# Temperature mixing of $K_1$ and $K_2$ under single-ion scaling

## 1. Conventions and premises

A uniaxial ferromagnet has its symmetry axis along $z$ and its magnetization along the unit vector $\mathbf n$, at polar angle $\theta$. Its anisotropy free energy per volume is written

$$E(\theta,T)=K_1(T)\sin^2\theta+K_2(T)\sin^4\theta . \tag{1}$$

Terms independent of $\theta$ are dropped. Positive $K_1$ makes the $z$ axis a local minimum of (1). The shape (magnetostatic) energy is excluded from $K_1$ and $K_2$ and is added in Section 8. Units are SI. The reduced magnetization and its deficit are

$$m=\frac{M_s(T)}{M_s(0)},\qquad \epsilon=1-m ,$$

where $M_s$ is the spontaneous magnetization.

**P1. Classical spins.** A rigid lattice of volume $V$ carries moments of equal, fixed length. Their directions are unit vectors $\mathbf s_i$, at polar angles $\vartheta_i$ from $z$.

**P2. Isotropic exchange, single-ion anisotropy.** The Hamiltonian is $H=H_0+H_a$. The exchange part $H_0$ is invariant under a common rotation of all spins, and its ground state has all spins parallel. The anisotropy is a sum of one-site terms,

$$H_a=\sum_i\left(k_{1i}\sin^2\vartheta_i+k_{2i}\sin^4\vartheta_i\right), \tag{2}$$

with coefficients independent of temperature. They may differ from site to site, as between an interface and the interior of a film.

**P3. Weak anisotropy.** The free energy is taken to first order in $H_a$.

**P4. Equal fluctuations.** Let $\psi_i$ be the angle between $\mathbf s_i$ and $\mathbf n$. Under $H_0$, its distribution is the same at every site.

**P5. Low temperature.** The tilts are small. With $u=1-\cos\psi$, the moments obey $\langle u^k\rangle=O(\epsilon^k)$ as $\epsilon\to0$.

Sections 2 to 4 use P1–P4. P5 enters in Section 5.

## 2. Free energy at fixed direction

Let $\mathbf S=\sum_i\mathbf s_i$. The free energy for a prescribed direction $\mathbf n$ is $F(\mathbf n)=-k_BT\ln Z(\mathbf n)$, with the constrained partition function

$$Z(\mathbf n)=\int\prod_i d\Omega_i\;\delta^{(2)}\!\left(\mathbf n-\frac{\mathbf S}{|\mathbf S|}\right)e^{-(H_0+H_a)/k_BT}.$$

Here $d\Omega_i$ is the solid-angle element of spin $i$, and $\delta^{(2)}$ is the delta function on the unit sphere. Let $Z_0$ be the same integral without $H_a$, and let $\langle\cdots\rangle$ be the average in that constrained exchange ensemble. Then

$$Z(\mathbf n)=Z_0\left\langle e^{-H_a/k_BT}\right\rangle .$$

A common rotation of the spins leaves $H_0$ and the measure unchanged. This has three consequences.

1. A rotation that carries $\mathbf n$ into another direction maps one constrained ensemble onto the other. Hence $Z_0$ does not depend on $\mathbf n$.
2. By the same mapping, the distribution of the tilt $\psi$ does not depend on $\mathbf n$.
3. A rotation about $\mathbf n$ maps the ensemble onto itself. Hence the azimuth $\varphi$ of a spin about $\mathbf n$ is uniformly distributed and independent of $\psi$.

Expand the exponential and the logarithm to first order (P3):

$$F(\mathbf n)=-k_BT\ln Z_0+\langle H_a\rangle .$$

The first term is isotropic, so up to a constant

$$E(\theta,T)=\frac{\langle H_a\rangle}{V}. \tag{3}$$

By consequence 3 the transverse components of $\langle\mathbf s_i\rangle$ vanish, so $\langle\mathbf s_i\rangle=\mathbf n\langle\cos\psi\rangle$. With P4,

$$m=\langle\cos\psi\rangle,\qquad \epsilon=\langle u\rangle . \tag{4}$$

The change of $m$ caused by $H_a$ would enter (3) at second order and is dropped under P3.

At $T=0$ every spin lies along $\mathbf n$, so $\vartheta_i=\theta$. Comparison of (2) and (3) with (1) gives

$$K_1(0)=\frac1V\sum_i k_{1i},\qquad K_2(0)=\frac1V\sum_i k_{2i}. \tag{5}$$

## 3. Legendre form of the energy

With $y=\cos\theta$, the Legendre polynomials of degrees 2 and 4 are

$$P_2=\tfrac12(3y^2-1),\qquad P_4=\tfrac18(35y^4-30y^2+3).$$

Substitute $y^2=1-\sin^2\theta$:

$$P_2=1-\tfrac32\sin^2\theta,\qquad P_4=1-5\sin^2\theta+\tfrac{35}{8}\sin^4\theta . \tag{6}$$

Solve the first relation for $\sin^2\theta$, insert it in the second, and solve for $\sin^4\theta$:

$$\sin^2\theta=\tfrac23-\tfrac23P_2,\qquad \sin^4\theta=\tfrac{8}{15}-\tfrac{16}{21}P_2+\tfrac{8}{35}P_4 . \tag{7}$$

Thus $\sin^4\theta$ contains a part of degree 2 as well as a part of degree 4. Up to a constant, (1) becomes

$$E=\kappa_2P_2(\cos\theta)+\kappa_4P_4(\cos\theta),$$

$$\kappa_2=-\tfrac23\left(K_1+\tfrac87K_2\right),\qquad \kappa_4=\tfrac{8}{35}K_2 . \tag{8}$$

The factor $8/7$ is the ratio of the two $P_2$ coefficients in (7), $(16/21)/(2/3)$. The inverse relations are read off from (6):

$$K_1=-\tfrac32\kappa_2-5\kappa_4,\qquad K_2=\tfrac{35}{8}\kappa_4 . \tag{9}$$

Equations (8) and (9) are a change of basis and hold at each temperature. The identities (7) also hold with $\vartheta_i$ in place of $\theta$, so each term of (2) splits in the same way.

## 4. Thermal average

Measure the azimuth $\varphi$ from the plane that contains $\mathbf n$ and $z$. The spherical law of cosines gives the polar angle of a spin:

$$\cos\vartheta=\cos\theta\cos\psi+\sin\theta\sin\psi\cos\varphi .$$

For angles so related, the addition theorem of spherical harmonics reads

$$P_l(\cos\vartheta)=P_l(\cos\theta)P_l(\cos\psi)+2\sum_{j=1}^{l}\frac{(l-j)!}{(l+j)!}P_l^j(\cos\theta)P_l^j(\cos\psi)\cos j\varphi ,$$

where $P_l^j$ are the associated Legendre functions. Since $\varphi$ is uniform and independent of $\psi$, each $\cos j\varphi$ averages to zero. What remains is

$$\langle P_l(\cos\vartheta)\rangle=p_l\,P_l(\cos\theta),\qquad p_l\equiv\langle P_l(\cos\psi)\rangle . \tag{10}$$

The factor $p_l$ does not depend on $\theta$ (consequence 2) or on the site (P4). By (4), $p_1=m$.

Insert (10) in (3). The factor $p_l$ comes out of the sum over sites, and (5) turns the remaining sum into $\kappa_l(0)$:

$$\kappa_l(T)=\kappa_l(0)\,p_l,\qquad l=2,4 . \tag{11}$$

Each Legendre coefficient is multiplied by its own factor, and different degrees do not mix. Now use (8) at $T=0$, then (11), then (9) at temperature $T$:

$$K_1(T)=\left[K_1(0)+\tfrac87K_2(0)\right]p_2-\tfrac87K_2(0)\,p_4,\qquad K_2(T)=K_2(0)\,p_4 . \tag{12}$$

Equation (12) rests on P1–P4 and holds for any distribution of the tilt. It shows that $K_2(0)$ contributes to $K_1(T)$ whenever $p_2\ne p_4$.

## 5. The factors $p_l$ at low temperature

Put $\lambda=l(l+1)/2$. Legendre's equation and its first derivative are

$$(1-y^2)P_l''-2yP_l'+2\lambda P_l=0,$$

$$(1-y^2)P_l'''-4yP_l''+2(\lambda-1)P_l'=0 .$$

Set $y=1$ and use $P_l(1)=1$. The first equation gives $P_l'(1)=\lambda$. The second then gives $P_l''(1)=\lambda(\lambda-1)/2$. The Taylor expansion about $y=1$ is therefore

$$P_l(1-u)=1-\lambda u+\tfrac14\lambda(\lambda-1)u^2+O(u^3).$$

Average it, using $\langle u\rangle=\epsilon$ and P5:

$$p_l=1-\lambda\epsilon+\tfrac14\lambda(\lambda-1)\langle u^2\rangle+O(\epsilon^3).$$

The binomial expansion of a power of $m$ is

$$m^\lambda=(1-\epsilon)^\lambda=1-\lambda\epsilon+\tfrac12\lambda(\lambda-1)\epsilon^2+O(\epsilon^3).$$

Subtract:

$$p_l-m^\lambda=\tfrac14\lambda(\lambda-1)\left(\langle u^2\rangle-2\epsilon^2\right)+O(\epsilon^3). \tag{13}$$

The right side is $O(\epsilon^2)$ by P5. This gives the Callen–Callen law,

$$p_l=m^{l(l+1)/2}+O(\epsilon^2), \tag{14}$$

with exponent 3 for $l=2$ and exponent 10 for $l=4$. The exponents come from the slope of $P_l$ at $y=1$, so they do not depend on the lattice or on the range of the exchange.

## 6. Result and consequences

Insert (14) in (12):

$$\boxed{\begin{aligned}K_1(T)&=\left[K_1(0)+\tfrac87K_2(0)\right]m^3-\tfrac87K_2(0)\,m^{10},\\ K_2(T)&=K_2(0)\,m^{10}.\end{aligned}} \tag{15}$$

Equation (15) holds under P1–P5, with a remainder $O(\epsilon^2)$, and excludes the shape energy. At $m=1$ it returns $K_1(0)$ and $K_2(0)$.

**Mixing term.** Regroup the first line:

$$K_1(T)=K_1(0)\,m^3+\tfrac87K_2(0)\left(m^3-m^{10}\right). \tag{16}$$

For $0<m<1$ the second term has the sign of $K_2(0)$. The mixing goes one way: $K_2(0)$ feeds $K_1(T)$, while $K_1(0)$ does not appear in $K_2(T)$. If $K_2(0)=0$, then $K_1\propto m^3$.

**Combination with a single power.** Add $8/7$ of the second line of (15) to the first:

$$K_1(T)+\tfrac87K_2(T)=A\,m^3,\qquad A\equiv K_1(0)+\tfrac87K_2(0).$$

**Initial slope.** To first order, $m^3-m^{10}=7\epsilon$, so

$$K_1(T)=K_1(0)-\left[3K_1(0)-8K_2(0)\right]\epsilon+O(\epsilon^2). \tag{17}$$

Hence $K_1$ initially rises as $m$ falls if $8K_2(0)>3K_1(0)$. For $K_1(0)\neq0$, the logarithmic slope is

$$\left.\frac{d\ln K_1}{d\ln m}\right|_{m=1}=3-8\,\frac{K_2(0)}{K_1(0)} . \tag{18}$$

A slope different from 3 is thus compatible with purely single-ion anisotropy.

**Direct check of the coefficient 8.** For small $\theta$ and $\psi$, the projection of a spin on the plane normal to $z$ is the sum of two vectors. One has the fixed length $\theta$. The other has length $\eta=\sin\psi$ and a uniformly distributed direction. The average of $\sin^4\vartheta$ over that direction is

$$\frac1{2\pi}\int_0^{2\pi}\left(\theta^2+2\theta\eta\cos\varphi+\eta^2\right)^2d\varphi=\theta^4+4\theta^2\eta^2+\eta^4 .$$

Since $\eta^2=2u-u^2$, its mean is $2\epsilon$ to first order. The quartic site energy therefore acquires the quadratic term $8\epsilon K_2(0)\theta^2$, in agreement with (17). Fluctuating spins sample the walls of the quartic well, and this gives the averaged well a curvature at its centre.

## 7. Molecular-field closure

Equation (15) needs $m(T)$, and its remainder (13) needs the distribution of $u$. One further premise supplies both.

**P6. Molecular field.** Under $H_0$ each spin is distributed as if it had the energy $-Jm\,\mathbf s\cdot\mathbf n$, with a constant $J>0$.

The Boltzmann weight of $u$ on $0\le u\le2$ is then proportional to $e^{-xu}$, with $x=Jm/k_BT$. The solid-angle element is $du\,d\varphi$, so (4) gives

$$m=\coth x-\frac1x .$$

For small $x$ this is $m=x/3$. A nonzero solution therefore appears below $T_C=J/3k_B$, and $x=3T_Cm/T$.

For large $x$, extend the range of $u$ to infinity. This drops terms that carry the factor $e^{-2x}$ and leaves

$$\langle u^k\rangle=x\int_0^\infty u^ke^{-xu}\,du=\frac{k!}{x^k}.$$

Thus $\epsilon=1/x$ and $\langle u^k\rangle=k!\,\epsilon^k$, so P5 is satisfied. Moreover $\langle u^2\rangle=2\epsilon^2$, which cancels the second-order term in (13).

To find the third-order term, write the polynomials in full:

$$P_2(1-u)=1-3u+\tfrac32u^2,$$

$$P_4(1-u)=1-10u+\tfrac{45}{2}u^2-\tfrac{35}{2}u^3+\tfrac{35}{8}u^4 .$$

Average term by term:

$$p_2=1-3\epsilon+3\epsilon^2,\qquad p_4=1-10\epsilon+45\epsilon^2-105\epsilon^3+105\epsilon^4 . \tag{19}$$

Subtract the binomial expansions of $m^3$ and $m^{10}$:

$$p_2-m^3=\epsilon^3,\qquad p_4-m^{10}=15\epsilon^3+O(\epsilon^4).$$

Under P6, (15) is therefore correct through second order in $\epsilon$.

Finally, $\epsilon=1/x$ reads $m(1-m)=T/3T_C$. The root that tends to 1 as $T\to0$ is

$$m(T)=\frac12\left(1+\sqrt{1-\frac{4T}{3T_C}}\right), \tag{20}$$

valid for $e^{-2x}\ll1$.

## 8. Shape energy and the easy cone

**P7. Uniform layer.** The layer is a disc with axis $z$ and demagnetizing factors $N_z>N_x=N_y$. Its mean magnetization is uniform, also during reversal. The shape energy is the magnetostatic energy of this mean magnetization.

The shape energy per volume is

$$\tfrac12\mu_0M_s^2\left(N_z\cos^2\theta+N_x\sin^2\theta\right)=\text{const}-K_d\,m^2\sin^2\theta ,$$

$$K_d=\tfrac12\mu_0M_s(0)^2\,(N_z-N_x).$$

It scales as $m^2$, so it must be added after (15) has been applied. With $q=\sin^2\theta$, the total is

$$E_{\rm tot}=K_{\rm eff}\,q+K_2\,q^2,\qquad K_{\rm eff}=K_1(T)-K_d\,m^2 . \tag{21}$$

Take $K_2(0)>0$. Then $E_{\rm tot}$ is a convex parabola in $q$, with its vertex at $q_c=-K_{\rm eff}/2K_2$. Minimizing on $0\le q\le1$ gives three cases:

- $K_{\rm eff}\ge0$: easy axis, $\theta=0$.
- $-2K_2<K_{\rm eff}<0$: easy cone, $\sin^2\theta_c=q_c$.
- $K_{\rm eff}\le-2K_2$: easy plane, $\theta=\pi/2$.

**Barrier.** In the cone state, completing the square gives $E_{\rm tot}=K_2(q-q_c)^2+\text{const}$. A path from the cone at $\theta_c$ to the cone at $\pi-\theta_c$ must cross the equator, $q=1$. The barrier per volume and the thermal stability factor are

$$E_b=K_2(T)\cos^4\theta_c,\qquad \Delta=\frac{E_bV}{k_BT}. \tag{22}$$

**Cone angle.** Insert (15) and (21) in $q_c$:

$$q_c=\frac47+\frac{K_d-Am}{2K_2(0)\,m^8},\qquad \frac{dq_c}{dm}=\frac{7Am-8K_d}{2K_2(0)\,m^9}. \tag{23}$$

For $A>0$ the derivative changes sign at

$$m_*=\frac{8K_d}{7A}, \tag{24}$$

where $q_c$ has a minimum. If $m_*<1$ and $q_c$ stays between 0 and 1, the cone first narrows on warming and then widens. By (20), the turning point lies at $T_*=3T_C\,m_*(1-m_*)$, provided $m_*$ is in the low-temperature range.

**Effect of omitting the mixing.** Define an unmixed rule, marked by a tilde, that keeps $K_2(0)m^{10}$ but replaces (16) by $\tilde K_1=K_1(0)m^3$. The two vertices differ by the mixing term divided by $2K_2(T)$:

$$\tilde q_c-q_c=\tfrac47\left(m^{-7}-1\right). \tag{25}$$

At given $m$, this shift is independent of $K_1(0)$, $K_2(0)$ and $K_d$. The derivative of the unmixed vertex is

$$\frac{d\tilde q_c}{dm}=\frac{7K_1(0)\,m-8K_d}{2K_2(0)\,m^9}.$$

A cone at $T=0$ requires $K_1(0)<K_d$, which makes this derivative negative for $0<m\le1$. Under the unmixed rule the cone cannot narrow on warming. Narrowing in (23) is therefore due to the mixing term.

## 9. Numerical illustration: a model CoFeB/MgO free layer

Take a model free layer of the CoFeB/MgO type that obeys P1–P7. It is a disc of diameter 50 nm and thickness 1.2 nm, with $z$ along the film normal. The interface anisotropy is included in the volume averages (5). The following parameters are all assumed, so the results belong to the model and not to the material:

- $M_s(0)$ = 1200 kA/m
- $K_1(0)$ = 750 kJ/m³
- $K_2(0)$ = 200 kJ/m³
- $N_z-N_x$ = 0.9
- $T_C$ = 1200 K

These give $K_d$ = 814.3 kJ/m³ and $A$ = 978.6 kJ/m³. At $T=0$, $K_{\rm eff}$ lies between $-2K_2$ and 0, so the ground state is an easy cone. The logarithmic slope (18) is 0.87, against 3 without mixing.

In the table, $m$ follows from (20), $K_1$ and $K_2$ from (15), $K_{\rm eff}$ from (21), and the angles from (23) and (25).

| $T$ (K) | $m$ | $K_1$ (kJ/m³) | $K_2$ (kJ/m³) | $K_{\rm eff}$ (kJ/m³) | $\theta_c$ (deg) | $\tilde\theta_c$, unmixed (deg) |
|---|---|---|---|---|---|---|
| 0 | 1 | 750.0 | 200.0 | -64.3 | 23.6 | 23.6 |
| 100 | 0.971 | 726.0 | 149.6 | -42.4 | 22.1 | 31.3 |
| 200 | 0.941 | 690.9 | 108.8 | -30.1 | 21.8 | 41.7 |
| 300 | 0.908 | 645.9 | 76.4 | -25.9 | 24.3 | 58.0 |
| 400 | 0.873 | 591.8 | 51.2 | -28.3 | 31.7 | easy plane |

**Turning point.** Equation (24) gives $m_*$ = 0.951, reached at $T_*$ = 168 K. There the cone is narrowest, with $\theta_c$ = 21.7°. The layer keeps its cone at every tabulated temperature, whereas the unmixed rule gives an easy plane at 400 K.

The plot below follows the cone angles from (23) and (25) up to 400 K, with $m$ from (20) and the assumed parameters held fixed. With mixing, $\theta_c$ falls from 23.6° to a shallow minimum of 21.7° at $T_*$ and then rises. The unmixed angle $\tilde\theta_c$ starts from the same value but rises from the outset, until it reaches the easy plane.

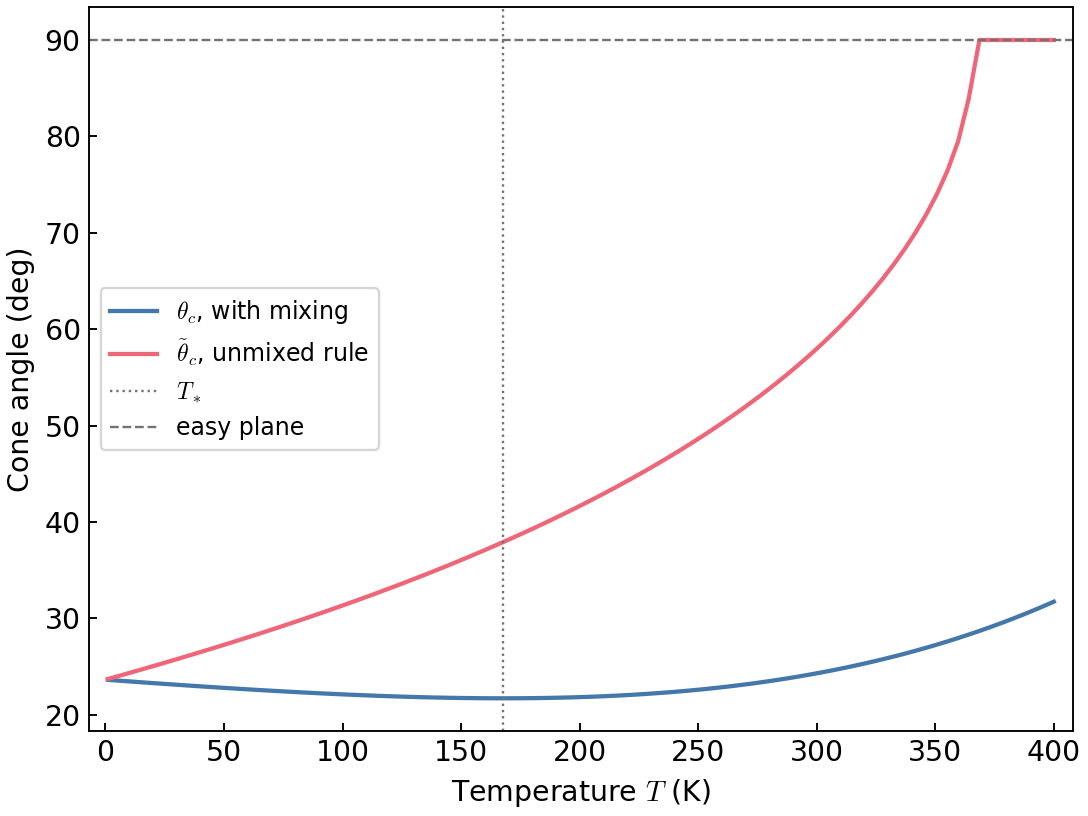

**Remainder of the power laws.** At 300 K, the polynomials (19) give $p_2$ = 0.7500 and $p_4$ = 0.3876. The powers are $m^3$ = 0.7492 and $m^{10}$ = 0.3820. Using (12) with (19) in place of (15) changes the cone angle from 24.30° to 24.37°.

**Size of the mixing.** At 300 K the mixing term of (16) is 83.9 kJ/m³, or 13 % of $K_1$. It exceeds $|K_{\rm eff}|$, because $K_1$ and $K_dm^2$ nearly cancel in (21). Equation (22) gives a barrier $E_b$ = 52.7 kJ/m³ and a stability factor $\Delta$ = 30.0. The unmixed rule, with the same zero-temperature constants, gives 6.0 kJ/m³ and $\tilde\Delta$ = 3.4, lower by a factor of 8.7.